\section*{Recursive Fermi-operator expansion: closed form, error and number of steps}

\subsection*{Premises and conventions}

Let $H$ be a Hermitian matrix of finite dimension $N$ in an orthonormal basis, with eigenvalues $\varepsilon_i$. The chemical potential $\mu$ and the temperature $T>0$ are fixed, and $\beta=1/(k_{\mathrm B}T)$. Occupations are counted per spin orbital, so they lie between 0 and 1. Write
\begin{equation}
h=\beta(H-\mu I),\qquad x_i=\beta(\varepsilon_i-\mu),\qquad \Lambda=\max_i|x_i|,\qquad f(x)=\frac{1}{1+e^{x}} .
\label{eq:defs}
\end{equation}
The matrix sought is $f(h)$. Choose an integer $m\ge 1$, put $n=2^m$, and define
\begin{equation}
X_0=\tfrac12 I-\frac{h}{4n},\qquad
X_{k+1}=X_k^2\left[X_k^2+(I-X_k)^2\right]^{-1},\qquad k=0,\dots,m-1 .
\label{eq:rec}
\end{equation}
Since $4n=2^{m+2}$, the starting matrix depends on the chosen number of steps. Logarithms written $\ln$ are natural, $\|\cdot\|$ is the spectral norm, and arithmetic is taken without rounding.

\subsection*{Statement}

\textbf{(a) Closed form.} The recursion is defined for every Hermitian $H$, and $X_m=f_m(h)$ with
\begin{equation}
f_m(x)=\frac{(2n-x)^n}{(2n-x)^n+(2n+x)^n}\qquad\text{for all real }x .
\label{eq:closed}
\end{equation}
For $|x|\neq 2n$ this is a Fermi function of a distorted argument,
\begin{equation}
f_m(x)=\frac{1}{1+e^{y(x)}},\qquad
y(x)=\begin{cases}
2n\,\operatorname{artanh}\dfrac{x}{2n}, & |x|<2n,\\[2ex]
2n\,\operatorname{arcoth}\dfrac{x}{2n}, & |x|>2n,
\end{cases}
\label{eq:y}
\end{equation}
and on the inner interval $|x|<2n$
\begin{equation}
y(x)=x+\frac{x^3}{12n^2}+\frac{x^5}{80n^4}+\cdots .
\label{eq:series}
\end{equation}

\textbf{(b) Error.} For $m\ge 3$,
\begin{equation}
|f_m(x)-f(x)|\le
\begin{cases}
\dfrac{3}{e^{3}n^2}, & |x|\le 2n,\\[2ex]
\exp\!\left(-\dfrac{4n^2}{|x|}\right), & |x|>2n .
\end{cases}
\label{eq:bound}
\end{equation}
At fixed $x$ the leading error is
\begin{equation}
\lim_{m\to\infty} n^2\left[f(x)-f_m(x)\right]=\frac{x^3}{48\cosh^2(x/2)} .
\label{eq:lead}
\end{equation}

\textbf{(c) Number of steps.} Let $0<\delta<\tfrac12$. The condition
\begin{equation}
n\ge\max\left\{8,\ \sqrt{\frac{3}{e^{3}\delta}},\ \frac12\sqrt{\Lambda\ln\frac1\delta}\,\right\}
\label{eq:suff}
\end{equation}
ensures $\|X_m-f(h)\|\le\delta$. At fixed $\delta$, the smallest $m$ that reaches this accuracy satisfies
\begin{equation}
m_\delta=\tfrac12\log_2\Lambda+O(1)\qquad(\Lambda\to\infty).
\label{eq:growth}
\end{equation}
The separate requirement that all eigenvalues of $X_0$ lie in $[0,1]$ is equivalent to
\begin{equation}
m\ge\log_2(\Lambda/2) .
\label{eq:contain}
\end{equation}
Thus the step count grows as $\log_2\Lambda$ if the starting spectrum is confined to $[0,1]$, and half as fast if accuracy alone is required.

\subsection*{Proof of (a)}

\emph{Reduction to numbers.} Diagonalise $H$ by a unitary matrix. The same matrix diagonalises $X_0$, and then every $X_k$, because sums, products and inverses of diagonal matrices are diagonal. All factors commute, so their order in \eqref{eq:rec} is immaterial. An eigenvalue $\xi$ of $X_k$ gives the denominator the eigenvalue
\begin{equation}
\xi^2+(1-\xi)^2=\tfrac12+2\left(\xi-\tfrac12\right)^2\ge\tfrac12 ,
\label{eq:den}
\end{equation}
so the inverse exists at every step. It remains to follow one eigenvalue $\xi_k$ of $X_k$ that starts from $\xi_0=\tfrac12-x/(4n)$.

\emph{Induction.} Put $a=\xi_0$ and $b=1-\xi_0$. The claim is
\begin{equation}
\xi_k=\frac{a^{p}}{a^{p}+b^{p}},\qquad p=2^k .
\label{eq:ind}
\end{equation}
For $k=0$ it holds because $a+b=1$. For $k\ge1$ the exponent $p$ is even and $a,b$ are not both zero, so the denominator is positive. If \eqref{eq:ind} holds for $k$, then $1-\xi_k=b^{p}/(a^{p}+b^{p})$, and the common factor cancels in
\begin{equation}
\xi_{k+1}=\frac{\xi_k^2}{\xi_k^2+(1-\xi_k)^2}=\frac{a^{2p}}{a^{2p}+b^{2p}} ,
\end{equation}
which is the claim for $k+1$. One step therefore squares the ratio of occupied to empty weight. At $k=m$ the exponent is $n$. Inserting
\begin{equation}
a=\frac{2n-x}{4n},\qquad b=\frac{2n+x}{4n}
\end{equation}
and cancelling $(4n)^n$ gives \eqref{eq:closed}.

\emph{Distorted argument.} For $|x|\ne2n$ divide numerator and denominator of \eqref{eq:closed} by $(2n-x)^n$. With $u=x/(2n)$,
\begin{equation}
f_m(x)=\left[1+\left(\frac{1+u}{1-u}\right)^{n}\right]^{-1}.
\end{equation}
If $|u|<1$, the identity $\operatorname{artanh}u=\tfrac12\ln[(1+u)/(1-u)]$ turns the power into $\exp(2n\operatorname{artanh}u)$. If $|u|>1$, the base is negative. Since $n$ is even, it may be replaced by $(u+1)/(u-1)>0$, and $\operatorname{arcoth}u=\tfrac12\ln[(u+1)/(u-1)]$ gives the second line of \eqref{eq:y}. The series $\operatorname{artanh}u=u+u^3/3+u^5/5+\cdots$, multiplied by $2n$, gives \eqref{eq:series}. $\square$

\emph{Two consequences.} Exchanging $x$ and $-x$ in \eqref{eq:closed} gives
\begin{equation}
f_m(-x)=1-f_m(x),
\label{eq:sym}
\end{equation}
the particle--hole symmetry of $f$ itself. Moreover, $y(x)\to0$ as $|x|\to\infty$ at fixed $n$, so $f_m$ returns to $\tfrac12$ far outside the inner interval. This return is what makes the number of steps depend on $\Lambda$.

\subsection*{Proof of (b)}

By \eqref{eq:sym} and $f(-x)=1-f(x)$, the absolute error is even in $x$. Take $x\ge0$. The derivative of $f$ obeys
\begin{equation}
-f'(t)=\frac{e^{t}}{(1+e^{t})^2}=\frac{1}{4\cosh^2(t/2)}\le e^{-t},
\label{eq:deriv}
\end{equation}
and $-f'(t)$ decreases for $t\ge0$.

\emph{Case $0\le x\le n$.} Here $0\le u\le\tfrac12$. All terms of the artanh series are non-negative, so $y\ge x$. Replacing each coefficient $1/(2k+1)$ with $k\ge1$ by $1/3$ and summing the geometric series gives
\begin{equation}
y-x=2n\sum_{k\ge1}\frac{u^{2k+1}}{2k+1}\le\frac{2n\,u^3}{3(1-u^2)}\le\frac{8n\,u^3}{9}=\frac{x^3}{9n^2}.
\end{equation}
Since $-f'$ decreases on $[x,y]$,
\begin{equation}
0\le f(x)-f_m(x)=\int_x^{y}\left[-f'(t)\right]dt\le(y-x)e^{-x}\le\frac{x^3e^{-x}}{9n^2}\le\frac{3}{e^3n^2}.
\end{equation}
The last step uses the maximum of $x^3e^{-x}$, which lies at $x=3$ and equals $27e^{-3}$.

\emph{Case $n<x\le2n$.} For $x<2n$ again $y\ge x$, and for $x=2n$ one has $f_m=0$. In both cases $0\le f_m\le f$, hence
\begin{equation}
0\le f(x)-f_m(x)\le f(x)<e^{-x}<e^{-n}.
\end{equation}
The function $n^2e^{-n}$ decreases for $n\ge2$. With $n\ge8$ it is at most $8^2e^{-8}$, and $8^2=2\cdot2^5<3e^5$ shows that this is below $3e^{-3}$. The first line of \eqref{eq:bound} follows.

\emph{Case $x>2n$.} The series $\operatorname{arcoth}u=u^{-1}+u^{-3}/3+\cdots$ has positive terms, so
\begin{equation}
y\ge\frac{2n}{u}=\frac{4n^2}{x},\qquad f_m(x)<e^{-y}\le e^{-4n^2/x}.
\end{equation}
Also $4n^2/x<2n<x$, so $f(x)<e^{-x}<e^{-4n^2/x}$. Two positive numbers below a common bound differ by less than that bound, which proves the second line of \eqref{eq:bound}.

\emph{Leading error.} At fixed $x$ and growing $n$, \eqref{eq:series} gives $n^2(y-x)\to x^3/12$. The mean-value theorem gives $f(x)-f_m(x)=-f'(t)(y-x)$ with $t$ between $x$ and $y$, and $t\to x$. Equation \eqref{eq:deriv} then yields \eqref{eq:lead}. $\square$

\emph{Order of the error.} Setting the logarithmic derivative of the right side of \eqref{eq:lead} to zero for $x>0$ gives
\begin{equation}
x_*\tanh(x_*/2)=3 .
\label{eq:xstar}
\end{equation}
The left side increases from zero without bound, so the root is unique: $x_*=$ 3.24. The leading error there is $A/n^2$ with $A=$ 0.103, while the constant in \eqref{eq:bound} is $3e^{-3}=$ 0.149. The largest error on the inner interval is therefore of order $n^{-2}$, neither smaller nor larger: one more step reduces the leading error by a factor of 4.

\subsection*{Proof of (c)}

\emph{Sufficiency.} The matrix $X_m-f(h)$ is Hermitian with eigenvalues $f_m(x_i)-f(x_i)$, so its norm is the largest of their absolute values. Under \eqref{eq:suff}, eigenvalues with $|x_i|\le2n$ contribute at most $3/(e^3n^2)\le\delta$. Those with $|x_i|>2n$ contribute at most $\exp(-4n^2/\Lambda)\le\delta$. Summing over eigenvalues, the electron number $\operatorname{Tr}X_m$ differs from $\operatorname{Tr}f(h)$ by at most $N\delta$.

The smallest power of two that obeys \eqref{eq:suff} is less than twice its right side. At fixed $\delta$ and large $\Lambda$ the third entry is the largest, so $m_\delta\le\tfrac12\log_2\Lambda+O(1)$.

\emph{Necessity.} Some eigenvalue has $|x_i|=\Lambda$, and by \eqref{eq:sym} its error equals that at $x=\Lambda$. Suppose the error is at most $\delta$. If $\Lambda<4n$, then $n>\Lambda/4$. If $\Lambda\ge4n$, then $u=\Lambda/(2n)\ge2$, and bounding the arcoth series as before gives
\begin{equation}
y(\Lambda)\le\frac{4n^2}{\Lambda}\left[1+\frac{u^{-2}}{3(1-u^{-2})}\right]\le\frac{10}{9}\,\frac{4n^2}{\Lambda}.
\label{eq:yupper}
\end{equation}
Accuracy requires $f_m(\Lambda)\le\delta+f(\Lambda)<\delta+e^{-\Lambda}$. Put $\delta'=\tfrac12(\delta+\tfrac12)$, which lies between $\delta$ and $\tfrac12$. For $\Lambda$ so large that $\delta+e^{-\Lambda}\le\delta'$, it follows that $e^{y(\Lambda)}\ge(1-\delta')/\delta'$, and with \eqref{eq:yupper}
\begin{equation}
n^2\ge\frac{9\Lambda}{40}\ln\frac{1-\delta'}{\delta'} .
\end{equation}
The logarithm is positive. For large $\Lambda$ both alternatives make $n$ at least a positive constant times $\sqrt\Lambda$, so $m_\delta\ge\tfrac12\log_2\Lambda+O(1)$. Together with the upper estimate this is \eqref{eq:growth}.

\emph{Confined start.} The eigenvalue $\tfrac12-x_i/(4n)$ lies in $[0,1]$ if and only if $|x_i|\le2n$. For all $i$ this means $\Lambda\le2n$, which is \eqref{eq:contain}. $\square$

\emph{What confinement provides.} By \eqref{eq:den} the first denominator has eigenvalues $\tfrac12+x_i^2/(8n^2)$, so its condition number $\kappa_0$ obeys
\begin{equation}
\kappa_0\le1+\frac{\Lambda^2}{4n^2}.
\label{eq:cond}
\end{equation}
With a confined start this bound is at most 2. After the first step every $\xi_k$ lies in $[0,1]$ by \eqref{eq:ind}. Later denominators then have eigenvalues in $[\tfrac12,1]$ and condition numbers of at most 2, whether or not the start was confined. At fixed $\delta$ and sufficiently large $\Lambda$, dropping \eqref{eq:contain} thus saves steps, by \eqref{eq:growth}, and weakens the bound on the conditioning of the first linear solve.

\subsection*{Numerical illustration}

Consider a model of semimetallic bismuth at 100 K. Its eigenvalue farthest from $\mu$ is assumed to lie 12 eV below $\mu$, and its overlapping bands are assumed to supply states throughout the range $|\varepsilon-\mu|\le5k_{\mathrm B}T$. The tolerance is $\delta=$ 0.0001. The results below belong to this model.

The scaled spectral radius is $\Lambda=$ 1390. The second and third entries of \eqref{eq:suff} are 38.6 and 56.6. The smallest power of two that satisfies the condition is $n=$ 64, so $m=$ 6 steps suffice.

The closed form \eqref{eq:closed} gives the errors directly. At $x_*$, which corresponds to a state 28.0 meV above $\mu$, the occupation is too small by 0.251 $\delta$. At the far eigenvalue it is too small by 0.0751 $\delta$. With one step fewer, the far eigenvalue has an occupation error of 0.0500, which exceeds $\delta$. For $\Lambda>2n$, each term of the series of $y(\Lambda)=2n\operatorname{arcoth}(\Lambda/2n)$ increases with $n$, so still fewer steps make this error larger. Hence $m=$ 6 is the smallest number of steps for this tolerance.

A start confined to $[0,1]$ requires $n\ge\Lambda/2=$ 696, which means 10 steps. The shorter recursion saves 4 steps, while the bound \eqref{eq:cond} on the condition number of its first denominator is 119 instead of at most 2.

At large $\Lambda$ the number of steps sufficient for accuracy climbs in a staircase half as steep, on average, as the one for a confined start, so the saving grows with the spectral radius. The curves give the smallest integers $m$ that satisfy \eqref{eq:suff} and \eqref{eq:contain} as functions of $\Lambda$, with the tolerance in \eqref{eq:suff} held at $\delta=$ 0.0001; the vertical line marks the bismuth model. At small $\Lambda$ the accuracy curve is flat, because there the second entry of \eqref{eq:suff}, which does not depend on $\Lambda$, sets the number of steps.

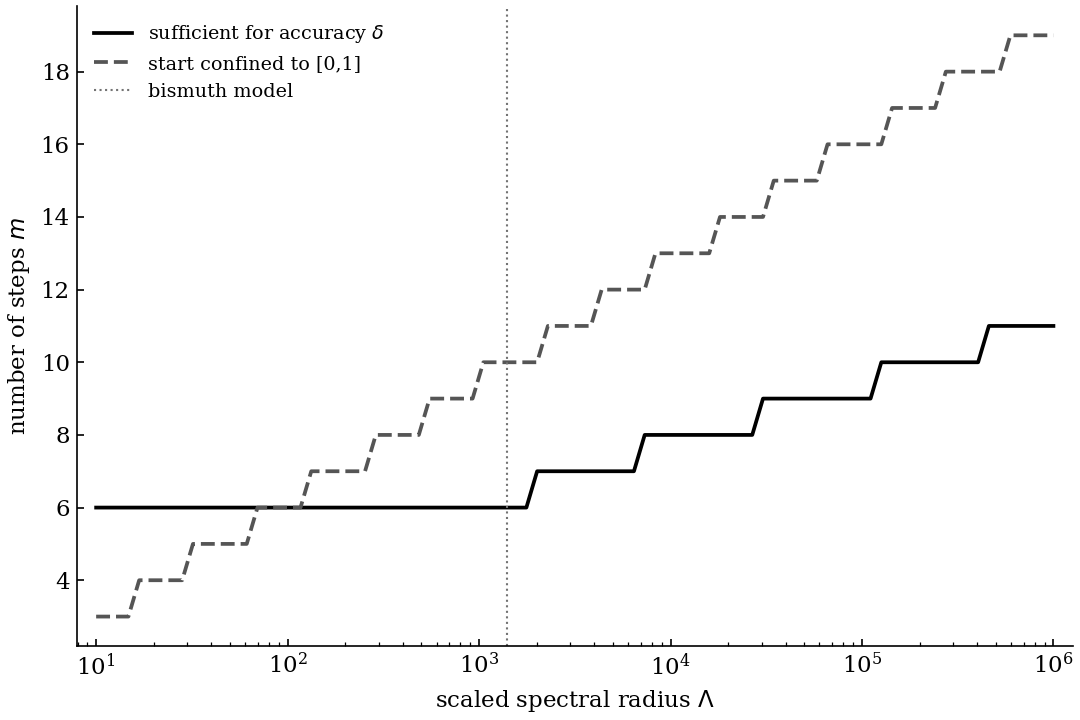

